# Logarithmic signal droop from dielectric absorption

## Statement

A cell capacitor has prompt capacitance $C$ and a linear, time-invariant dielectric that also absorbs charge slowly. It is fully relaxed at zero voltage. At $t=0$ an ideal source steps it to $V$ and holds it there for the write time $t_w$. The cell then floats for the hold time $t_h$, with no leakage to the outside.

Let the relaxation current after a voltage step $V$ be $BV/t$ for $t_w\le t\le t_w+t_h$, and let the charge absorbed before $t_w$ be finite. To first order in $b=B/C$, the cell voltage falls by

$$\Delta=V\,\frac{B}{C}\,\ln\!\left(1+\frac{t_h}{t_w}\right).$$

The constant $B$ has the unit of capacitance.

**Smallest ladder.** Replace the absorbing dielectric by two series resistor–capacitor branches in parallel with $C$. With

$$r=\sqrt{1+t_h/t_w},$$

give both branches the capacitance $C_a=B\ln r$ and the time constants

$$\tau_1=r^{1/2}t_w,\qquad \tau_2=r^{3/2}t_w .$$

Two is the least number of branches that contains a spacing $r$. To first order in $b$, the losses after the holds $t_1=(r-1)t_w$ and $t_2=(r^2-1)t_w=t_h$ are

$$\Delta_1=Vb\ln r\,\left[1-\varepsilon_1\right],\qquad \Delta_2=Vb\ln r\,\left[2-\varepsilon_2\right],$$

$$\varepsilon_1=1-e^{-r^{-3/2}}+e^{-r^{1/2}},$$

$$\varepsilon_2=2-e^{-r^{-1/2}}-e^{-r^{-3/2}}+e^{-r^{1/2}}+e^{-r^{3/2}} .$$

The integers 1 and 2 are the logarithmic law at these two holds. The terms $\varepsilon_1$ and $\varepsilon_2$ come from the ends of the ladder and vanish when it is continued in both directions.

## Numbers for a model cell

The model represents a Ta₂O₅ cell of 25 fF, written for 20 ns to 1 V and held for 128 ms. The ratio $B/C$ is assumed to be 0.001, so $B$ is 0.0250 fF. The losses below therefore belong to the model and are not measured properties of Ta₂O₅.

The spacing $r$ is 2530, and each branch has a capacitance of 0.196 fF. The time constants are 1.01 µs and 2.54 ms.

| Hold time | Logarithmic law | Two branches, first order | Two branches, all orders |
|---|---|---|---|
| 50.6 µs | 7.836 mV | 7.836 mV | 7.774 mV |
| 128 ms | 15.67 mV | 15.52 mV | 15.28 mV |

At the full hold, the first-order ladder lies 0.985 percent below the law because of its ends. The terms of higher order in $b$ lower the ladder result by a further 1.54 percent.

## Proof of the general law

Let $f(t)V$ be the relaxation current after a step $V$. By linear superposition, the charge absorbed under a voltage $v(s)$ is

$$q(t)=\int_0^t f(t-s)\,v(s)\,ds .$$

Write $v=V-\delta$, with $\delta=0$ during the write. While the cell floats, its total charge $Cv+q$ is constant, so $C\delta(t)=q(t)-q(t_w)$. Hence

$$C\delta(t)=V\int_{t_w}^{t}f(s)\,ds-\int_{t_w}^{t}f(t-s)\,\delta(s)\,ds .$$

Keep the shape of $f$ fixed and let its size be proportional to $b$. Since $f$ is integrable on the finite interval, iteration of this equation gives $\delta$ as a series in $b$ that starts at first order. The last integral contains both $f$ and $\delta$ and is therefore of second order. With $f(s)=B/s$ in the first integral,

$$\Delta=\frac{VB}{C}\int_{t_w}^{t_w+t_h}\frac{ds}{s}=V\frac{B}{C}\ln\!\left(1+\frac{t_h}{t_w}\right).$$

The lower limit is $t_w$ because relaxation is timed from the voltage step, not from the moment of floating.

## Closed solution of the two-branch model

Let $u_k$ be the voltage on the capacitor of branch $k$, and let $a=C_a/C=b\ln r$. The equations are

$$\tau_k\dot u_k=v-u_k,\qquad C\dot v=-C_a(\dot u_1+\dot u_2)\quad\text{(floating)} .$$

During the write $v=V$, so $u_k(t_w)=V(1-E_k)$ with $E_k=e^{-t_w/\tau_k}$.

After a long hold, all three capacitors share one voltage. Charge conservation gives the final loss

$$\Delta_\infty=\frac{aV(E_1+E_2)}{1+2a}.$$

The initial rate of loss is

$$S=aV\left(\frac{E_1}{\tau_1}+\frac{E_2}{\tau_2}\right).$$

For the differences $w_k=v-u_k$, the floating equations become

$$\dot w_k=-\frac{w_k}{\tau_k}-a\left(\frac{w_1}{\tau_1}+\frac{w_2}{\tau_2}\right).$$

An exponential solution $e^{-\lambda t}$ requires

$$\lambda^2-(1+a)\left(\frac1{\tau_1}+\frac1{\tau_2}\right)\lambda+\frac{1+2a}{\tau_1\tau_2}=0 .$$

Let $\lambda_+>\lambda_-$ be its roots. The loss starts at zero with rate $S$ and ends at $\Delta_\infty$, which fixes both amplitudes. With $t$ now counted from the start of the hold,

$$\Delta(t)=\Delta_\infty-\frac{S-\lambda_-\Delta_\infty}{\lambda_+-\lambda_-}\,e^{-\lambda_+t}-\frac{\lambda_+\Delta_\infty-S}{\lambda_+-\lambda_-}\,e^{-\lambda_-t}.$$

This holds to all orders in $a$ and gives the last column of the table.

The two-branch loss climbs in two steps separated by a plateau, while the logarithmic law rises steadily through them. Both are plotted against the hold time $t$ for the model cell, with $t_w$ = 20 ns, $V$ = 1 V, $B/C$ = 0.001 and the two branches held fixed. The curves lie close together at the marked holds $t_1$ and $t_2$ but separate visibly between them.

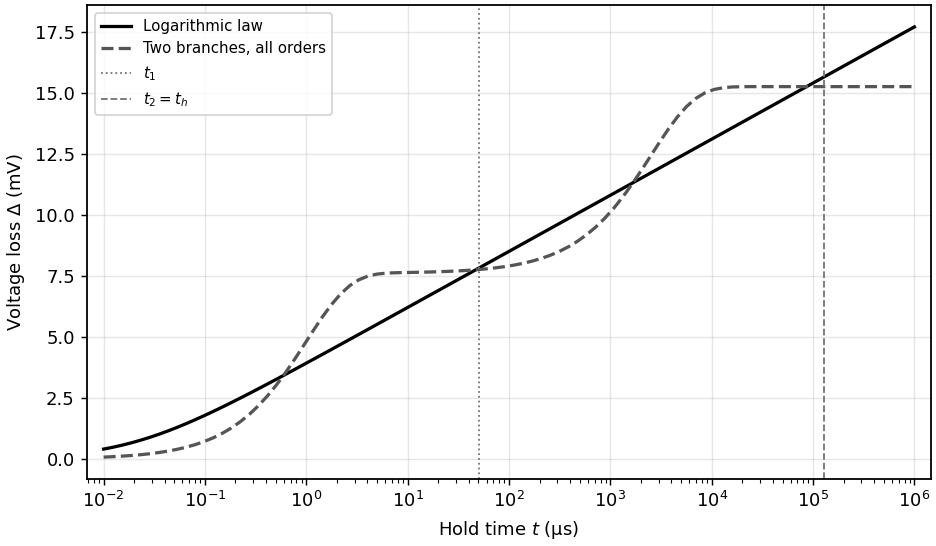

## Comparison with the general law

As $a\to0$, the roots tend to $1/\tau_1$ and $1/\tau_2$, and the loss becomes

$$\Delta(t)=aV\sum_{k=1}^{2}\left[e^{-t_w/\tau_k}-e^{-(t_w+t)/\tau_k}\right].$$

This is also what the general proof gives for the branch current $f(t)=\sum_k(C_a/\tau_k)e^{-t/\tau_k}$.

At $t=t_1$, the factor $t_w+t$ equals $r\,t_w$. Because $\tau_2=r\tau_1$, the second exponential of branch 2 cancels the first exponential of branch 1. The remaining terms are

$$\Delta_1=aV\left[e^{-r^{-3/2}}-e^{-r^{1/2}}\right].$$

At $t=t_2$, the factor is $r^2t_w$. Inserting it gives the stated $\Delta_2$.

Now continue the ladder to $\tau_k=\tau_1r^{k-1}$ for all integers $k$, using the first-order loss of each finite ladder before taking the limit. For a hold with $1+t/t_w=r^j$, where $j$ is a positive integer, set $F_k=e^{-t_w/\tau_k}$. Then

$$\Delta=aV\sum_{k=-\infty}^{\infty}(F_k-F_{k-j})=j\,aV=V\frac BC\ln\!\left(1+\frac{t}{t_w}\right).$$

The sum equals $j$ because $F_k$ rises from 0 to 1 along the ladder and each term is a difference over $j$ places. The first-order law thus holds without end terms at these hold times, for any spacing $r>1$.

If the spacing is made continuously finer, the branch capacitance per unit of $\ln\tau$ remains $B$. With $\kappa=1/\tau$, the step current becomes

$$VB\int_0^\infty\frac{e^{-t/\tau}}{\tau^2}\,d\tau=VB\int_0^\infty e^{-\kappa t}\,d\kappa=\frac{BV}{t}.$$

This recovers the current of the general statement, and with it the logarithm at every hold time.